Linear-cascade sputter yield and the contrast between bare and modified surfaces

An energetic ion sets target atoms in motion, and these set further atoms in motion. The sputter yield Y is the mean number of atoms that leave through the surface per ion. For a linear, isotropic cascade below a planar surface barrier U it is

Y = (3/(4π²)) · F/(n C₀ U).

Here F is the nuclear energy deposited per unit depth at the surface by one ion, n is the atomic density and C₀ is the low-energy stopping constant. The derivation finds the energy spectrum of the moving atoms, turns it into a current through the surface, and keeps the atoms that pass the barrier.

1. Premises and conventions

P1. Linear cascade. Moving atoms collide with atoms at rest, one at a time. The target is random and has one kind of atom.

P2. Low-energy collisions. An atom of energy E transfers an energy between T and T + dT with the cross-section

dσ = C₀ dT/T, 0 < T < E.

The upper limit is E because the partners have equal masses. C₀ is an area, and the stopping cross-section is ∫ T dσ = C₀E. Collisions are elastic: the partners share the energy E as T and E − T. Electronic losses and bulk binding losses are set to zero in this part of the cascade.

P3. Separation of energies. The atoms that matter for emission have energies far below those that start the subcascades. The spectrum is therefore taken in the limit of a large ratio of starting energy to final energy.

P4. Isotropy and locality. The directions of the slow atoms are isotropic. In a thin slab of thickness dx at the surface, their spectrum is that of subcascades with total energy F dx.

P5. Surface. F and the slow-atom spectrum are those of an infinite medium at the plane x = 0. Each outward crossing of this plane counts as one arrival at the barrier. An atom that arrives with energy E₀ at angle θ to the outward normal escapes if

E₀ cos²θ > U.

The barrier thus acts on the normal part of the motion and leaves the parallel part unchanged.

F counts energy given to atomic motion. Energy given to electrons is not part of it.

2. An equation for the track length

Let φ(E, E₀) dE₀ be the mean total path length covered by all atoms while their energies lie between E₀ and E₀ + dE₀, in a cascade started by one atom of energy E. This quantity is useful because path length converts directly into a number of plane crossings.

Follow the starting atom over a short path dℓ. It contributes dℓ δ(E − E₀) to the spectrum. With probability n dℓ dσ it collides, and the cascade continues from two atoms with energies T and E − T. Otherwise it continues from one atom with energy E. Hence

φ(E) = dℓ δ(E − E₀) + n dℓ ∫ dσ [φ(E − T) + φ(T)] + (1 − n dℓ ∫ dσ) φ(E),

where the second argument E₀ is understood. Cancel φ(E) on both sides, divide by dℓ and insert P2:

n C₀ ∫₀ᴱ (dT/T) [φ(E) − φ(E − T) − φ(T)] = δ(E − E₀).   (1)

The total cross-section diverges at small T, so the balance is first written with a lower cut-off on T, which is then sent to zero. The limit exists in (1): φ(T) vanishes for T < E₀, and φ(E) − φ(E − T) tends to zero with T wherever φ is smooth.

Now measure energies in units of E₀. Set ε = E/E₀, t = T/E and

φ = g(ε) / (n C₀ E₀).

Since δ(E − E₀) = δ(ε − 1)/E₀, equation (1) becomes

∫₀¹ (dt/t) [g(ε) − g(ε(1 − t)) − g(εt)] = δ(ε − 1),   (2)

with g = 0 for ε < 1. No atom can have more energy than the cascade started with.

3. Solving for the slow-atom spectrum

Take g to grow no faster than some power of ε. Then the Mellin transform

G(s) = ∫₀^∞ ε^(−s−1) g(ε) dε

exists when the real part of s is large enough. Under this transform, g(εt) becomes tˢG(s) and g(ε(1 − t)) becomes (1 − t)ˢG(s). The delta function becomes 1. Equation (2) turns into the algebraic equation

D(s) G(s) = 1, D(s) = ∫₀¹ [1 − (1 − t)ˢ − tˢ] dt/t.

The first two terms of the integral give ψ(s + 1) + γ, where ψ is the digamma function and γ is Euler's constant. The last term gives −1/s. Because ψ(s + 1) = ψ(s) + 1/s,

D(s) = ψ(s) + γ = Σ [1/(k + 1) − 1/(k + s)], k = 0, 1, 2, …   (3)

The behaviour of g at large ε follows from the zeros of D, which are poles of G.

• At s = 1 every term of (3) vanishes, so D(1) = 0.
• For s = x + iy the imaginary part of D is y Σ 1/|k + s|². It is nonzero when y ≠ 0, so all zeros are real.
• On the positive real axis D′(s) = Σ 1/(k + s)² is positive. D increases there, and s = 1 is its single zero.
• The slope at this zero is D′(1) = Σ 1/(k + 1)² = π²/6.
• At s = 0, D has a pole, so G = 1/D vanishes there and stays regular.

The inverse transform is

g(ε) = (1/2πi) ∫ εˢ/D(s) ds,

along a vertical line to the right of s = 1. Move the line to the imaginary axis. The ends at large |y| contribute nothing, because |D| grows as ln|y|. The line crosses the pole at s = 1, whose residue is ε/D′(1). Thus, for ε > 1,

g(ε) = 6ε/π² + r(ε), r(ε) = (1/2π) ∫ ε^(iy)/D(iy) dy.

One integration by parts in y brings a factor 1/ln ε in front of r. The remaining integrand contains the derivative of 1/D(iy), which falls as 1/(|y| ln²|y|) and is absolutely integrable. So r(ε) tends to zero at large ε, and the first term is the limit required by P3:

φ(E, E₀) = (6/π²) E / (n C₀ E₀²).   (4)

The track length is proportional to the starting energy E. Several subcascades therefore give the same slow-atom spectrum as one cascade with their total energy. This is the property that lets F alone represent the ion in the yield.

4. Check of the factor 6/π² by energy conservation

Write the spectrum as φ = A E/(n C₀ E′²) at running energy E′, and find A by a separate count. All the starting energy E must at some stage pass below a chosen energy E₀. It does so in collisions of atoms with E′ > E₀. A product of energy T carries energy below E₀ if T < E₀, and a product of energy E′ − T does so if E′ − T < E₀. Dividing the balance by E gives

1 = A ∫ (dE′/E′²) [ ∫ dT + ∫ (E′ − T) dT/T ].

The outer integral runs from E₀ to infinity. The first inner integral runs from 0 to E₀, the second from E′ − E₀ to E′.

The first part equals 1. In the second part substitute w = E₀/E′ and v = (E′ − T)/E₀, which both run from 0 to 1:

∫₀¹ dw ∫₀¹ dv vw/(1 − vw) = Σ 1/(k + 1)², k = 1, 2, 3, …

The sum follows from the geometric series in vw and equals π²/6 − 1. The two parts together give 1 = Aπ²/6, so A = 6/π², in agreement with (4).

5. From track length to surface current

By P4, replace E in (4) by F dx. The track length in the slab, for energies in dE₀ and directions in the solid angle dΩ, is

F dx · (6/π²) / (n C₀ E₀²) · dE₀ dΩ/(4π).

An atom that crosses the slab at angle θ covers a path dx/cos θ inside it. The number of crossings is the track length divided by this path. The outward current per ion is therefore

dJ = (6/π²) F / (n C₀ E₀²) · cos θ dE₀ dΩ/(4π).   (5)

The factor cos θ comes from geometry. It is present although the directions inside the medium are isotropic.

6. Passing the planar barrier

Put μ = cos θ, so that dΩ = 2π dμ after integration over the azimuth. The escape condition in P5 requires E₀ > U and μ > √(U/E₀). Hence

Y = (3/π²) (F/(n C₀)) ∫ (dE₀/E₀²) ∫ μ dμ,

with E₀ from U to infinity and μ from √(U/E₀) to 1. The inner integral is

∫ μ dμ = ½(1 − U/E₀).

The remaining energy integral is

∫ (1 − U/E₀) dE₀/E₀² = 1/U − 1/(2U) = 1/(2U).

Multiplying the factors gives (3/π²) · ½ · 1/(2U) = 3/(4π²U), and so

Y = (3/(4π²)) · F/(n C₀ U).   (6)

Units: F/(n C₀) is an energy, because F is energy per length and n C₀ is inverse length. Division by U makes Y a pure number.

The infinite upper limit can be examined with the same integral. If it stops at an energy E_c > U, the result is

∫ (1 − U/E₀) dE₀/E₀² = (1/(2U)) (1 − U/E_c)².

The share of Y in (6) that comes from atoms with E₀ > E_c is therefore

s_c = 1 − (1 − U/E_c)².   (7)

7. Check by counting outside the surface

The same yield must result from the energies E₁ and direction cosines μ₁ of atoms after they have left. The barrier removes U from the normal part of the energy:

E₀ = E₁ + U, E₀μ₀² = E₁μ₁² + U.

At fixed E₁ these relations give μ₀ dμ₀ = E₁μ₁ dμ₁/(E₁ + U), and dE₀ = dE₁. Inserted into (5), after integration over the azimuth,

dY = (3/π²) (F/(n C₀)) · E₁μ₁ dE₁ dμ₁/(E₁ + U)³.

All E₁ > 0 and 0 < μ₁ < 1 belong to escaped atoms. The integral over μ₁ gives ½, and that over E₁ gives 1/(2U). Equation (6) is recovered.

The emitted energy distribution E₁/(E₁ + U)³ has its maximum where (E₁ + U) − 3E₁ = 0, that is, at E₁ = U/2. A lower barrier thus raises the yield and moves the maximum to lower energy.

8. Contrast between modified and bare surfaces

Let b denote the bare surface and m the modified one. Apply (6) to each, with its own parameters, and define

K = F/(n C₀).

The yield contrast is

Y_m/Y_b = (K_m/K_b) (U_b/U_m).   (8)

At equal K this reduces to

Y_m/Y_b = U_b/U_m.   (9)

Equal F alone is not sufficient for (9): the products n C₀ must then also be equal. Equation (8) gives the change in K that would cancel the effect of the barriers. The two yields are equal when K_m/K_b = U_m/U_b.

For an oxidised metal layer, P1 requires a further model assumption. The layer is replaced by an effective medium with one kind of atom, one density, one C₀ and one barrier. Y_m then counts atoms of this effective medium. It does not give separate yields for metal and oxygen.

9. Numerical illustration: Xe⁺ on W and on an oxidised W layer

Consider 1 keV Xe⁺ ions. The model uses the following assumed parameters.

• Deposited nuclear energy at the bare surface: F = 200 eV/nm
• Atomic density of the bare metal: n = 60 nm⁻³
• Low-energy stopping constant: C₀ = 0.018 nm²
• Barrier of the bare W surface: U_b = 9 eV
• Barrier of the oxidised layer: U_m = 6 eV

The oxidised layer is treated as the effective medium of section 8 and is assumed to have the same K as the bare metal.

Step 1. The common energy scale is

K = F/(n C₀) = 185 eV.

Step 2. Equation (6) gives the two yields:

Y_b = (3/(4π²)) · K/U_b = 1.56 atoms per ion,
Y_m = (3/(4π²)) · K/U_m = 2.35 atoms per ion.

Step 3. The contrast is

Y_m/Y_b = U_b/U_m = 1.50.

The modified layer has the larger yield in this model because its assumed barrier is lower. If K_m/K_b were 0.667 instead of 1, the contrast would vanish.

The maximum is higher and lies at lower energy for the oxidised layer, at 3.0 eV against 4.5 eV for bare W. The curves are the energy distributions of the emitted atoms from section 7, dY/dE₁ = (3/(2π²)) K E₁/(E₁ + U)³, with K = 185 eV for both surfaces. The difference between them is concentrated at low E₁, and the two curves approach each other towards high energies.

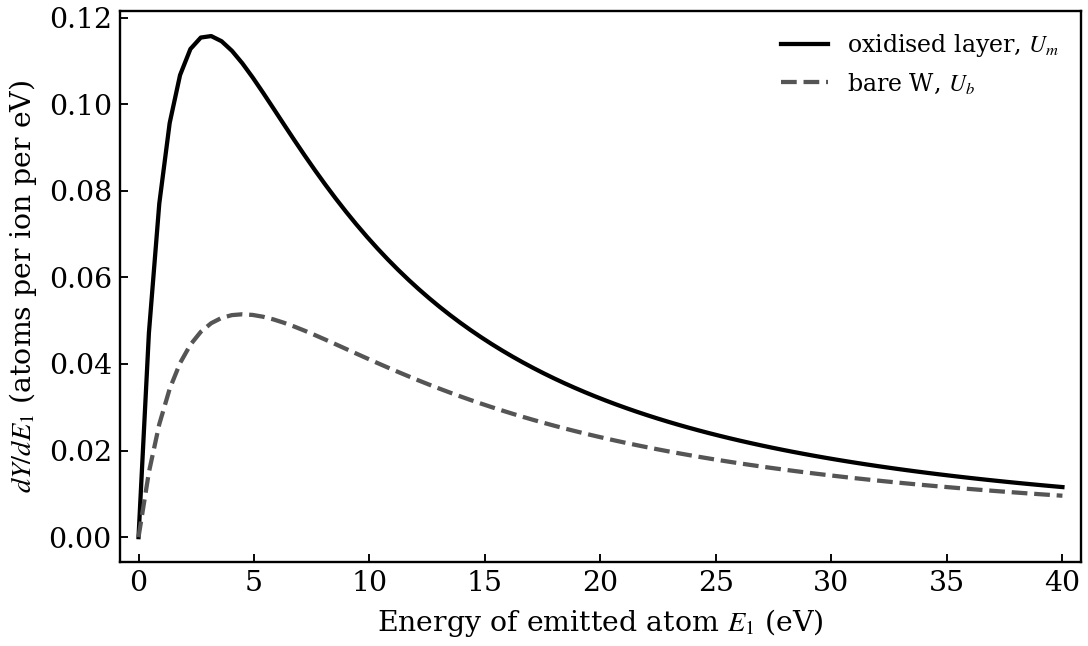

Step 4. To see which energies supply the yield, set E_c to one tenth of the ion energy, 100 eV. By (7), atoms with E₀ above E_c supply 17.2 percent of Y_b and 11.6 percent of Y_m. In both cases most of the calculated yield comes from atoms below one tenth of the ion energy.

These yields and their contrast are results of the model with the assumed parameters. In particular, the contrast of 1.50 follows from the assumed barriers and the assumed equality of K.